Problem

An electron beam writes a mask field by field, at a steady pace, in T = 10 h. The whole plate is baked at once, t_h = 1 h after the last field is written, and is then developed. Every field holds the same resist lines, each lying between two broad exposed areas. All fields receive the dose E₀, at which a line baked without delay would have the width w₀ = 150 nm. The widths across the plate may span at most δ = 1 nm.

The resist is a positive-tone, chemically amplified model resist, and every result below belongs to this model. Exposure makes acid in proportion to the local dose. Until the bake the acid stays in place and is lost by a first-order process with an assumed rate constant k = 0.01 h⁻¹, the same at every position and depth. Near each edge the acid concentration falls exponentially toward the line, with an assumed log-slope L = 0.04 nm⁻¹. The resist dissolves wherever the acid concentration at the start of the bake exceeds a fixed threshold a_th.

(a) Derive the linewidth as a function of the delay. Find its range, mean and standard deviation over the plate.

(b) Find the largest k, and the longest write time, that meet the tolerance.

(c) Find the dose schedule that removes the drift, and the write time it needs at fixed beam current.

(d) Find the range again with one premise changed at a time:
• the acid tails from the two sides of a line add, for the width w₀ and for a narrow line of 50 nm;
• the edge is an error function on a uniform background, assumed to be b = 0.25 times the step height;
• the resist holds a quencher, assumed to be 3 times the free acid needed at the threshold;
• the acid diffuses during the delay, with an assumed coefficient D = 0.0003 nm²/s.

Solution

1. On "the delay"

A field is treated as written in an instant, at the time τ counted from the start of writing, so that 0 ≤ τ ≤ T. The bake begins at T + t_h on the same clock. The acid in that field therefore waits for

t = T + t_h − τ.  (1)

The first field waits t₁ = 11.0 h and the last waits t₂ = 1.0 h. The delay runs opposite to the order of writing, so the loss is greatest where the writing began.

2. On "log-slope"

Let x run across one edge, increasing from the exposed area into the line, with x = 0 at the position of the edge for zero delay. Let a(x, t) be the acid concentration, taken to be independent of depth. The log-slope is L = −∂(ln a)/∂x, with the natural logarithm. It is positive and has the unit of an inverse length. A constant L means

a(x, 0) = a_th exp(−Lx).  (2)

The prefactor is a_th because of the choice of origin. The concentration changes by a factor e over 1/L = 25 nm. Equation (2) has to hold over the whole stretch that the edge will travel.

3. On "the same at every position"

Uniform first-order loss removes the same fraction of the acid from every point. One mechanism that gives it is reaction with a contaminating base held at a constant, uniform concentration c_B: with a second-order rate constant k_r, the acid is consumed at the rate k_r c_B a, so that k = k_r c_B. The rate equation ∂a/∂t = −ka and the initial profile (2) give

a(x, t) = a_th exp(−Lx − kt).  (3)

The graph of ln a against x is a straight line that sinks by kt and keeps its slope. Sinking a line of slope −L by kt is the same as sliding it by kt/L toward negative x.

4. On the direction of the shift

The developed edge x_e lies where a = a_th. By (3) this requires Lx_e + kt = 0, so x_e = −kt/L. Define the shift s = −x_e, positive when the edge moves into the exposed area:

s = kt/L.  (4)

The edge moves toward the side that started with more acid, since a point now needs the initial concentration a_th exp(kt) to reach the threshold at the bake. The threshold itself has cancelled. This cancellation rests on the loss being a fraction: if the same amount Δa were removed everywhere, the condition a(x, 0) − Δa = a_th would give s = (1/L) ln(1 + Δa/a_th), which contains a_th.

5. On "widens" and the factor 2

In a positive-tone resist the exposed areas dissolve, and the line is the unexposed strip left between them. Each of its two edges advances by s into the neighbouring exposed area. If each edge is governed by the acid from its own side, the width is

w(t) = w₀ + 2kt/L.  (5)

An exposed trench narrows by the same amount. In a negative-tone resist the exposed strip is the one that remains, so there the line narrows by 2kt/L.

The factor 2 presupposes equal log-slopes. With L_l on the left and L_r on the right, the line widens by kt(1/L_l + 1/L_r), and its centre moves to the right by (kt/2)(1/L_r − 1/L_l). For equal slopes the centre stays in place.

6. On "a fixed threshold"

The threshold on acid can be derived from a threshold on deprotection. Let u be the time within a bake of length t_b, and let m be the fraction of polymer sites still protected, with m = 1 at u = 0. Take the bake to obey

∂a/∂u = D_b ∂²a/∂x² − k_b a,  ∂m/∂u = −k_a a m,

with a constant diffusion coefficient D_b, loss constant k_b and deprotection constant k_a. The second equation integrates to m = exp(−k_a J), where J = ∫a du over the bake. A developer that removes the resist wherever m is below a fixed value thus sets a fixed threshold on J.

The first equation is linear, so the factor exp(−kt) in its initial condition passes unchanged into J, for any shape of profile. If the profile is exponential along the whole axis, substitution shows that the bake multiplies it by exp(γu), with γ = D_b L² − k_b. Then

J = a(x, t) [exp(γt_b) − 1]/γ,

where a(x, t) is the concentration at the start of the bake. The multiplier depends on neither x nor t, so a fixed threshold on J is a fixed threshold on a, and the bake constants drop out of (5). For another shape, J takes the place of a, and the log-slope to use is that of J.

7. On the numbers, part (a)

The width grows with the delay at the rate

2k/L = 2 × (0.01 h⁻¹)/(0.04 nm⁻¹) = 0.500 nm/h.

Equations (1), (4) and (5) give, for the first, middle and last fields:

Field | t (h) | exp(−kt) | s (nm) | w (nm)
first | 11.0 | 0.896 | 2.75 | 155.50
middle | 6.0 | 0.942 | 1.50 | 153.00
last | 1.0 | 0.990 | 0.25 | 150.50

The range R is the width in the first field minus that in the last. Since t₁ − t₂ = T,

R = 2kT/L = (0.500 nm/h) × (10 h) = 5 nm.  (6)

The hold t_h has cancelled: it adds the same 0.500 nm to every line. At a steady pace the delays are spread evenly between t₂ and t₁, and because (5) is linear the widths are spread evenly too. Their mean is the width in the middle field, 153.00 nm. Their variance is (1/R)∫y² dy, taken over deviations y from −R/2 to R/2, which equals R²/12. The standard deviation is R/√12 = 1.44 nm.

8. On the tolerance, part (b)

The range exceeds δ. Solving R ≤ δ for k gives

k ≤ δL/(2T) = (1 nm) × (0.04 nm⁻¹)/(2 × 10 h) = 0.00200 h⁻¹.

The acid lifetime 1/k must therefore be at least 500 h. The first field may then hold at most 1.98 % less acid than the last when the bake begins. If the loss comes from the base of comment 3, c_B has to fall to 20 % of its present value or below. With k unchanged, the same inequality limits the write time to δL/(2k) = 2 h. Shortening the hold does not help, because t_h is absent from (6).

9. On delay as a loss of dose, part (c)

A dose E in place of E₀ multiplies the profile (3) by E/E₀. The threshold condition then gives

w = w₀ + (2/L)[kt − ln(E/E₀)].  (7)

A delay t thus acts as a reduction of the dose by the factor exp(−kt). The dose sensitivity is ∂w/∂(ln E) = −2/L = −50 nm, and the drift rate is −k times this sensitivity.

Raising the dose of all fields by the common factor 1.062, which is exp(kt) for the middle field, brings the mean width back to w₀ and leaves R unchanged. To remove the range and give every field the width w₀, the bracket in (7) must vanish field by field:

E(τ) = E₀ exp[k(T + t_h − τ)].  (8)

If the timing is kept and the beam current supplies the increase, the first field needs 11.6 % more dose and the last needs 1.01 % more. Each portion of acid is raised by the factor by which it will later decay, so (8) restores the zero-delay profile whatever its shape, and it does not contain L.

10. On the time that the extra dose takes

Now hold the beam current fixed, and take the time spent on each field to be proportional to its dose. Extra dose in a later field then lengthens the wait of all earlier fields. Label a field by θ, the uncorrected writing time that remains after it, so that θ = 0 for the last field and θ = T for the first. A slice dθ now takes the time exp(kt) dθ, and therefore

dt/dθ = exp(kt),  with t = t_h at θ = 0.

Separating the variables gives exp(−kt_h) − exp(−kt) = kθ. At θ = T the delay is t_h plus the corrected write time T′, so

T′ = −(1/k) ln[exp(−kt_h) − kT] − t_h = 10.65 h.  (9)

The schedule is (8) with T′ in place of T, and the first field needs 12.4 % more dose than E₀. A finite T′ exists when kT < exp(−kt_h), which the data satisfy.

11. On independent edges, part (d)

Return to the uniform dose and the write time T. Measure y from the centre of the line, and let the tails from the two sides, proportional to exp(Ly) and exp(−Ly), add. With the dose set to give w₀ at zero delay,

a(y, t) = a_th exp(−kt) cosh(Ly)/cosh(Lw₀/2).

Putting a = a_th at y = w/2 gives

w = (2/L) arcosh[exp(kt) cosh(Lw₀/2)].  (10)

Differentiating cosh(Lw/2) = exp(kt) cosh(Lw₀/2) with respect to t gives dw/dt = (2k/L) coth(Lw/2). The opposite tail flattens the profile at the edge, so the drift is faster than in (5), and it tends to 2k/L as Lw grows. At zero delay the factor coth(Lw₀/2) is 1.005 for the 150 nm line and 1.313 for the 50 nm line. Evaluating (10) at t₁ and t₂ gives ranges of 5.02 nm and 6.32 nm.

12. On "exponentially"

Take a single edge with any smooth, decreasing profile. Define the local log-slope Λ(x) = −∂(ln a)/∂x, with Λ(0) = L. The edge condition is ln a(−s, 0) − kt = ln a_th, and its time derivative is

ds/dt = k/Λ(−s).

A second differentiation gives d²s/dt² = k²Λ′/Λ³, where Λ′ = dΛ/dx. The Taylor series in the delay therefore begins

s = kt/L + Λ′(0)(kt)²/(2L³) + …  (11)

Equation (4) is the first term for every such profile. For a step of height A, blurred by a Gaussian of standard deviation σ and standing on the background bA,

a(x, 0) = A[½ erfc(x/(√2 σ)) + b].

Put the zero-delay edge at the midpoint of the step, so that a_th = A(½ + b). The gradient there is −A/(√(2π) σ), and hence

L = 2/[√(2π) σ (1 + 2b)].

At fixed σ a background lowers L, because it adds acid without adding gradient. To compare at equal L, choose σ = 13.3 nm. With erfc(−z) = 1 + erf(z), the edge condition becomes

erf(s/(√2 σ)) = (1 + 2b)[exp(kt) − 1].  (12)

Solving (12) numerically gives a widening 2s of 5.86 nm in the first field and 0.503 nm in the last, a range of 5.36 nm.

The midpoint is an inflection point of a, so Λ′(0) = L², and (11) becomes s = (kt/L)(1 + kt/2 + …). These two terms give a widening of 5.80 nm in the first field, closer to the root of (12) than the 5.50 nm of (5). The drift exceeds that of (5) because the edge moves toward the plateau, where the gradient is smaller and the concentration larger.

Since erf is less than 1, equation (12) has a solution for delays below (1/k) ln[(2 + 2b)/(1 + 2b)] = 51.1 h. At longer delays the plateau itself lies under the threshold, and the exposed area does not clear.

13. On which acid decays when a quencher is present

Let a stable quencher of uniform concentration q neutralise acid one for one and to completion, with no diffusion of either species. Let a_c be the free acid needed at the threshold. The generated acid still follows (2), now with a_th = a_c + q. Define f = a_c/(a_c + q), which is 0.250 for the assumed loading. The result depends on the order of the two reactions.

If the loss comes first and neutralisation takes place at the start of the bake, the edge condition is a(x, 0) exp(−kt) − q = a_c. This is the condition of comment 4, and (5) holds unchanged.

If neutralisation follows exposure at once, the loss acts on the remaining free acid, and the condition is [a(x, 0) − q] exp(−kt) = a_c. The generated acid at the edge must then be q + a_c exp(kt). Inserting (2) gives

w = w₀ + (2/L) ln{1 + f[exp(kt) − 1]}.  (13)

The first field widens by 1.43 nm and the last by 0.125 nm, a range of 1.31 nm. The initial drift rate is 2fk/L. This agrees with the first term of (11) applied to the free acid a − q, whose log-slope at the edge is La_th/(a_th − q) = L/f. The log-slope in kt/L must therefore be that of the species that decays.

The order also fixes the dose correction. When neutralisation comes first, the required dose factor is 1 + f[exp(kt) − 1]. Applying (8) instead would subtract 2kt/L from (13) and leave the first field 4.07 nm too narrow, a larger error than it had without correction.

14. On "stays in place"

Let the acid diffuse during the delay, so that ∂a/∂t = D ∂²a/∂x² − ka, and take the profile to be exponential along the whole axis. Since ∂²a/∂x² = L²a, the solution is (3) with k replaced by k − DL², and

w = w₀ + 2(k − DL²)t/L.  (14)

Because the exponential profile is convex, the term D ∂²a/∂x² is positive, so diffusion raises the concentration at the edge and opposes the loss. Here D = 1.08 nm²/h and DL² = 0.00173 h⁻¹, which gives a range of 4.14 nm. The drift vanishes at D = k/L² = 0.00174 nm²/s and changes sign above it. A drift rate at a single known L thus determines the combination k − DL², and a constant linewidth does not imply k = 0.

15. Result

For immobile acid with uniform first-order loss, independent exponential edges of equal log-slope and a fixed threshold, a positive-tone line widens by 2kt/L. On this plate the width falls from 155.50 nm in the first field to 150.50 nm in the last. The ranges at uniform dose are:

Premises | Range (nm)
as stated, equation (5) | 5.00
added tails, 150 nm line, equation (10) | 5.02
added tails, 50 nm line, equation (10) | 6.32
error-function edge, equation (12) | 5.36
quencher acting after the loss, equation (5) | 5.00
quencher acting before the loss, equation (13) | 1.31
diffusion during the delay, equation (14) | 4.14

Each of these exceeds the allowed 1 nm. Under the stated premises the tolerance is met by k ≤ 0.00200 h⁻¹, by a write time of at most 2 h, or by the dose schedule (8), which at fixed beam current lengthens the writing to 10.65 h.

The plot below shows the range at uniform dose against the write time, with k = 0.01 h⁻¹, L = 0.04 nm⁻¹ and t_h = 1 h held fixed; the curves end at the values in the table. Under the stated premises the range reaches δ at T = 2 h, and added tails on the 50 nm line, the error-function edge or diffusion move this limit only modestly. A quencher acting before the loss changes it most, extending the allowed write time to 7.7 h.

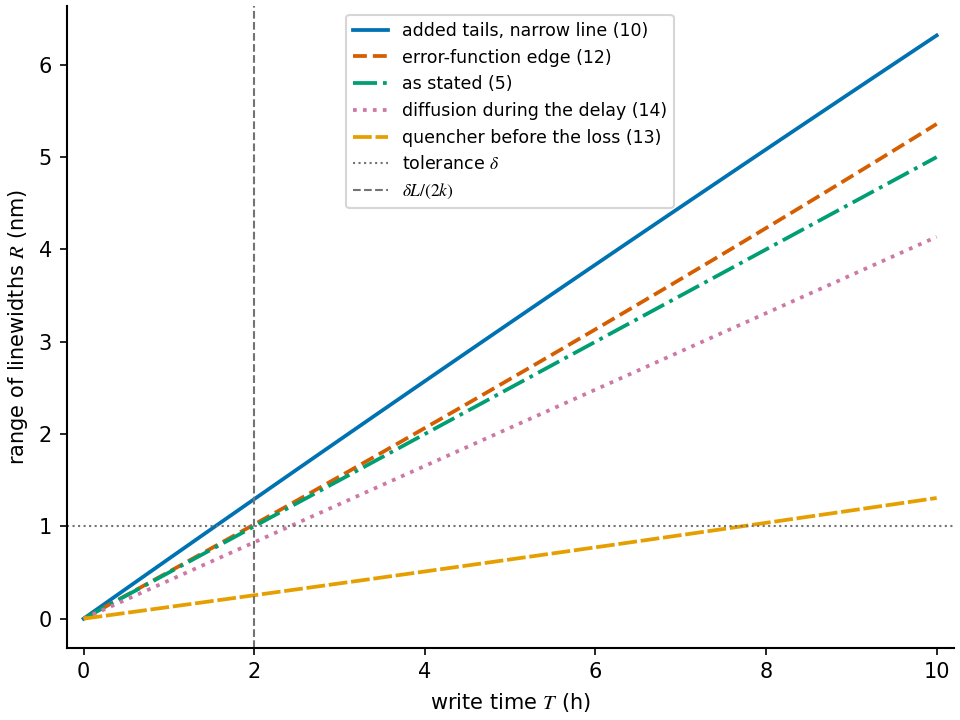

